\section*{Saturation dose of a tapered or bowed hole and its response to changes of shape}

\subsection*{Result}

A blind hole of circular cross-section has the depth $L$ and the diameter $d(x)$, where $x$ runs from the mouth ($x=0$) to the floor ($x=L$). In one half-cycle of atomic layer deposition the mouth is exposed to a precursor of molecular mass $m$ at the constant pressure $p$ and temperature $T$. The flux of molecules onto a plane at the mouth is
\begin{equation}
F=\frac{n_0\bar v}{4}=\frac{p}{\sqrt{2\pi m k_BT}},
\label{eq:flux}
\end{equation}
with the number density $n_0=p/k_BT$ and the mean speed $\bar v=\sqrt{8k_BT/\pi m}$. The wall is saturated when it has taken up $K$ molecules per unit area. The exposure time $t$ that saturates it down to the floor is given by the dose
\begin{equation}
E=Ft=3\int_0^L K\,d(x)\left[\int_0^x\frac{\mathrm{d}y}{d(y)^3}\right]\mathrm{d}x .
\label{eq:dose}
\end{equation}
The premises are the following.
\begin{enumerate}
\item The gas is ideal and isothermal. Molecules do not collide with one another in the hole, and they leave the saturated wall with a cosine distribution.
\item The hole is deep, $L\gg d$, and $d$ changes little over a distance of one diameter. Each section is given the Knudsen diffusion coefficient of a long tube, $D=\bar v d/3$, and the wall area $\pi d\,\mathrm{d}x$. The flow resistance of the entrance and the uptake of the floor are left out.
\item The reaction is irreversible and self-limiting. A sharp front, at which the gas density vanishes, separates saturated from fresh wall.
\item The density profile is steady at each position of the front. Storage of molecules in the gas and the change of $d$ during one exposure are left out.
\end{enumerate}

Let $d_0$ be a fixed reference diameter, $s=x/L$ the reduced depth and $h(s)=d/d_0$ the reduced profile. The reduced flow resistance above $s$ and the reduced wall area below $s$ are
\begin{equation}
\rho(s)=\int_0^s\frac{\mathrm{d}y}{h(y)^3},\qquad a(s)=\int_s^1h(y)\,\mathrm{d}y .
\label{eq:rhoa}
\end{equation}
The dose is then the product of a scale and a shape factor $\Phi$, which equals 1 for the straight hole $h=1$:
\begin{equation}
E=\frac{3}{2}\left(\frac{L}{d_0}\right)^2K\,\Phi,\qquad
\Phi=2\int_0^1h\rho\,\mathrm{d}s=2\int_0^1\frac{a}{h^3}\,\mathrm{d}s .
\label{eq:phi}
\end{equation}
A small change $\delta h(s)$ of the profile changes the shape factor, to first order, by
\begin{equation}
\delta\Phi=\int_0^1G\,\delta h\,\mathrm{d}s,\qquad
G(s)=2\left[\rho(s)-\frac{3a(s)}{h(s)^4}\right].
\label{eq:kernel}
\end{equation}
For the straight hole the response kernel is $G=2(4s-3)$. A slight constriction in its upper three quarters therefore raises the dose, the more so the nearer it lies to the mouth. A slight constriction in its lowest quarter lowers the dose.

\subsection*{Question}

A model capacitor hole has the depth $L=2400$ nm and the diameter $d_0=40$ nm at mouth and floor. A parabolic bow makes it $20$ percent wider at mid-depth:
\begin{equation}
h(s)=1+4b\,s(1-s),\qquad b=0.2.
\label{eq:bow}
\end{equation}
It is exposed at $p=10$ Pa and $T=550$ K to a model precursor with the assumed values $m=250$ amu and $K=3$ nm$^{-2}$. In which direction, and by how much, does the saturation time change when one of the following changes is made?
\begin{enumerate}
\item[(a)] The bow is removed.
\item[(b)] A neck is added below the mouth: $\delta h=-\varepsilon\sin^2(\pi s/w)$ for $0\le s\le w$, with $\varepsilon=0.2$ and $w=0.2$.
\item[(c)] The mirror image of this neck is added above the floor, in $1-w\le s\le1$.
\item[(d)] A liner of thickness $\ell=2$ nm narrows the hole at unchanged depth: $\delta h=-\eta$, with $\eta=2\ell/d_0$.
\item[(e)] The hole is tapered at fixed mean diameter: $\delta h=\tau(\tfrac12-s)$, with $\tau=0.2$.
\item[(f)] The hole is tapered by the same amount at fixed mouth diameter: $\delta h=-\tau s$.
\item[(g)] The hole is made $10$ percent deeper at fixed $d_0$ and $h(s)$.
\item[(h)] The temperature is raised by $\Delta T=50$ K at fixed $p$ and $K$.
\end{enumerate}
The answer is that (c) and (e) shorten the exposure and the other six changes lengthen it. The neck costs $15.8$ percent at the mouth and saves $1.6$ percent at the floor.

\subsection*{Proof of the result}

Let the front stand at $x$. The saturated wall above it consumes nothing, so by premise 4 the same number $Q$ of molecules per unit time crosses every section $y<x$. Fick's law with the coefficient of premise 2 gives
\begin{equation}
Q=-\frac{\pi d^2}{4}\,\frac{\bar v d}{3}\,\frac{\mathrm{d}n}{\mathrm{d}y}
=-\frac{\pi\bar v}{12}\,d(y)^3\,\frac{\mathrm{d}n}{\mathrm{d}y}.
\end{equation}
Divide by $d^3$ and integrate from the mouth, where $n=n_0$, to the front, where $n=0$. With $n_0\bar v=4F$,
\begin{equation}
Q=\frac{\pi F}{3R(x)},\qquad R(x)=\int_0^x\frac{\mathrm{d}y}{d(y)^3}.
\end{equation}
An advance of the front by $\mathrm{d}x$ takes $K\pi d(x)\,\mathrm{d}x$ molecules, and these arrive in the time $\mathrm{d}t$ as $Q\,\mathrm{d}t$. Hence
\begin{equation}
F\,\mathrm{d}t=3R(x)\,K\,d(x)\,\mathrm{d}x ,
\end{equation}
and integration from $0$ to $L$ gives Eq.~\eqref{eq:dose}.

In reduced variables the shape factor is an integral over a triangle,
\begin{equation}
\Phi=2\iint_{0<y<s<1}\frac{h(s)}{h(y)^3}\,\mathrm{d}y\,\mathrm{d}s .
\label{eq:triangle}
\end{equation}
The two orders of integration give the two forms in Eq.~\eqref{eq:phi}. Varying the numerator gives $2\int\rho\,\delta h\,\mathrm{d}s$. Varying the denominator and integrating first over $s$ gives $-6\int a\,h^{-4}\delta h\,\mathrm{d}y$. Their sum is Eq.~\eqref{eq:kernel}. The first term says that a wider section has more wall, which must be supplied through the resistance $\rho$ above it. The second says that a wider section conducts better and speeds the supply of the area $a$ below it. For $h=1$ one has $\rho=s$ and $a=1-s$, so that $G=2(4s-3)$.

For a conical hole, $h=1+(r-1)s$, with $r\ne1$ the ratio of floor to mouth diameter, the resistance is $\rho=(1-h^{-2})/[2(r-1)]$. Taking $h$ as the variable of integration gives
\begin{equation}
\Phi_{\mathrm{cone}}=\frac{1}{(r-1)^2}\int_1^r\left(h-\frac1h\right)\mathrm{d}h
=\frac{\tfrac12(r^2-1)-\ln r}{(r-1)^2}.
\label{eq:cone}
\end{equation}

Turning any profile upside down, $h(s)\to h(1-s)$, replaces the triangle in Eq.~\eqref{eq:triangle} by the other half of the unit square. The shape factors of a profile and of its mirror image thus add up to $2\langle h\rangle\langle h^{-3}\rangle$, where the brackets denote the mean over $0\le s\le1$. A profile that is symmetric about mid-depth is its own mirror image and has
\begin{equation}
\Phi=\langle h\rangle\langle h^{-3}\rangle .
\label{eq:sym}
\end{equation}

\subsection*{The unchanged bowed hole}

With $z=2s-1$ and $c=1+b$, Eq.~\eqref{eq:bow} reads $h=c-bz^2$. Define $P_k(z)=\int_0^z(c-bu^2)^{-k}\,\mathrm{d}u$. Integrating the derivative of $z/h^k$ gives the recursion
\begin{equation}
P_{k+1}=\frac{z/h^k+(2k-1)P_k}{2kc},\qquad
P_1=\frac{\operatorname{artanh}\bigl(z\sqrt{b/c}\bigr)}{\sqrt{bc}} .
\end{equation}
The two functions of Eq.~\eqref{eq:rhoa} are
\begin{equation}
\rho=\tfrac12\left[P_3(1)+P_3(z)\right],\qquad
a=(1-s)+\tfrac23\,b\,(1-s)^2(1+2s).
\end{equation}
Since $\langle h\rangle=a(0)$ and $\langle h^{-3}\rangle=P_3(1)$, Eq.~\eqref{eq:sym} gives the shape factor of the bowed hole,
\begin{equation}
\Phi_0=\left(1+\frac{2b}{3}\right)\left[\frac{1}{4c}+\frac{3\,[1+P_1(1)]}{8c^2}\right]=0.792.
\label{eq:phi0}
\end{equation}
For the model precursor the dose is $E=1.28 \times 10^{4}$ nm$^{-2}$, the flux is $F=7.11 \times 10^{4}$ nm$^{-2}$\,s$^{-1}$, and the saturation time is $t=0.181$ s.

The kernel of this hole runs from $G(0)=-6\langle h\rangle=-6.80$ at the mouth to $G(1)=2\langle h^{-3}\rangle=1.40$ at the floor. Its slope is
\begin{equation}
G'=\frac{8}{h^3}\left(1+\frac{3ah'}{h^2}\right).
\end{equation}
In the upper half $h'\ge0$, so the slope is positive. In the lower half $h\ge1$, $a\le(1+b)(1-s)$, $|h'|=4b(2s-1)$ and $(1-s)(2s-1)\le\frac18$, so that $|3ah'/h^2|\le\frac32b(1+b)=0.36$, which is less than 1. The kernel therefore rises monotonically and has a single zero. This neutral depth, the root of $\rho h^4=3a$, is $s_*=0.732$.

The kernel is strongly negative at the mouth and only weakly positive at the floor, as the plot of $G(s)$ for the bow $b=0.2$ shows. Of its two terms, also drawn, the conduction term $-6a/h^4$ dominates above $s_*$ but vanishes at the floor, so that the wall term $2\rho$ prevails below $s_*$. The bow bends the kernel away from the line $2(4s-3)$ of the straight hole, yet moves its zero only from $3/4$ to $0.732$.

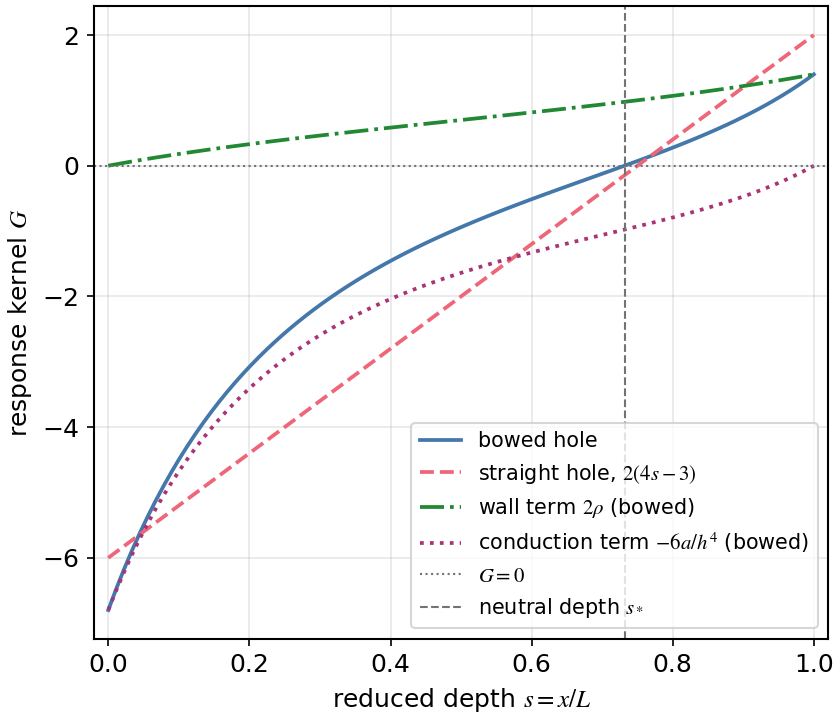

\subsection*{Prediction by reasoning}

For an estimate, take the kernel of the straight hole and write it as $-2+8(s-\frac12)$. At fixed $F$ this gives
\begin{equation}
\frac{\delta t}{t}\approx-2\langle\delta h\rangle+8\left\langle(s-\tfrac12)\,\delta h\right\rangle .
\label{eq:estimate}
\end{equation}
Two things count in this estimate: narrowing the hole on average lengthens the exposure, and moving width from the lower half to the upper half shortens it.

(a) Removing the bow is a symmetric narrowing with $\langle\delta h\rangle=-2b/3$. The second term vanishes, and the time should rise by the fraction $4b/3$.

(b) The neck at the mouth lies wholly above $s_*$, where $G<0$. It throttles the supply to the wall below it, so the time should rise. With $\langle\delta h\rangle=-\varepsilon w/2$ centred at $s=w/2$, the estimate is $\varepsilon w(3-2w)$.

(c) The neck at the floor lies wholly below $s_*$, where $G>0$. The wall it removes was supplied through the resistance of the hole above, and to first order this saving outweighs the throttling of the wall beneath. The time should fall. The centre is now at $s=1-w/2$, and the estimate is $-\varepsilon w(1-2w)$.

(d) The liner is a uniform narrowing. In a straight hole it removes the fraction $\eta$ of the wall and, to first order, adds the fraction $3\eta$ to the resistance. The time should rise by $2\eta$.

(e) The taper at fixed mean diameter pairs each widening at $s<\frac12$ with an equal narrowing at $1-s$. Because $G(s)<G(1-s)$, every pair lowers the dose to first order. With $\langle(s-\frac12)^2\rangle=\frac1{12}$, the estimate is $-2\tau/3$.

(f) The taper at fixed mouth is change (e) plus a uniform narrowing by $\tau/2$. The two estimates add to $-2\tau/3+\tau=\tau/3$, so the time should rise.

(g) A deeper hole has proportionally more wall and proportionally more resistance. The time should rise by $2\Delta L/L$.

(h) The dose in Eq.~\eqref{eq:dose} does not contain $T$ at fixed $K$. Heating raises the speed as $T^{1/2}$ but lowers the density as $T^{-1}$, so the flux falls. The time should rise by $\Delta T/2T$.

\subsection*{Calculation}

The table sets the estimates beside two calculations. For (a) to (f) the first-order value is $\delta\Phi/\Phi_0$ from Eq.~\eqref{eq:kernel} with the kernel of the bowed hole. The full value is $\Phi/\Phi_0-1$, with the last integral of Eq.~\eqref{eq:phi} evaluated for the changed profile. For (g) and (h) the full values follow from $t\propto L^2\sqrt{T}$, and the first-order values equal the estimates. All entries are changes of the saturation time in percent; in rows (a) to (g) they are also the changes of the dose. They do not depend on the assumed $m$ and $K$, which cancel in the ratios.

\begin{center}
\begin{tabular}{lrrr}
\hline
Change & Estimate & First order & Full \\
\hline
(a) bow removed & $26.7$ & $20.3$ & $26.2$ \\
(b) neck at the mouth & $10.4$ & $11.5$ & $15.8$ \\
(c) neck at the floor & $-2.4$ & $-1.9$ & $-1.6$ \\
(d) liner & $20.0$ & $18.0$ & $20.7$ \\
(e) taper, mean diameter fixed & $-13.3$ & $-13.7$ & $-11.9$ \\
(f) taper, mouth fixed & $6.7$ & $4.3$ & $5.0$ \\
(g) deeper hole & $20.0$ & $20.0$ & $21.0$ \\
(h) higher temperature & $4.5$ & $4.5$ & $4.4$ \\
\hline
\end{tabular}
\end{center}

Each predicted sign is confirmed. Rows (e) and (f) show that the sign of the effect of a taper depends on which diameter is held fixed. Applied to a straight hole, the taper of row (f) gives a cone with $r=1-\tau$, for which Eq.~\eqref{eq:cone} yields an increase of $7.9$ percent.

Row (a) compares holes of equal mouth. A straight hole with the same wall area as the bowed one has the diameter $d_0\langle h\rangle$ and the shape factor $\langle h\rangle^{-2}$. By Eq.~\eqref{eq:sym} the bowed hole needs $\langle h\rangle^3\langle h^{-3}\rangle=1.018$ times its dose. This ratio is at least 1 for every symmetric profile, by Jensen's inequality for the convex function $h^{-3}$. The saving that the bow brings is thus due to its larger mean diameter.

The cost of the neck in row (b) is $9.7$ times the saving in row (c). In both rows the full value lies above the first-order value, because the convex resistance $h^{-3}$ grows faster under narrowing than its linear term, while the wall area is linear in $h$. For a tighter neck this excess cancels the saving at the floor. Solving $\Phi=\Phi_0$ for the profile (c) at fixed $w$ shows that the saving turns into a cost at $\varepsilon=0.57$, where the neck takes $23$ nm off the diameter.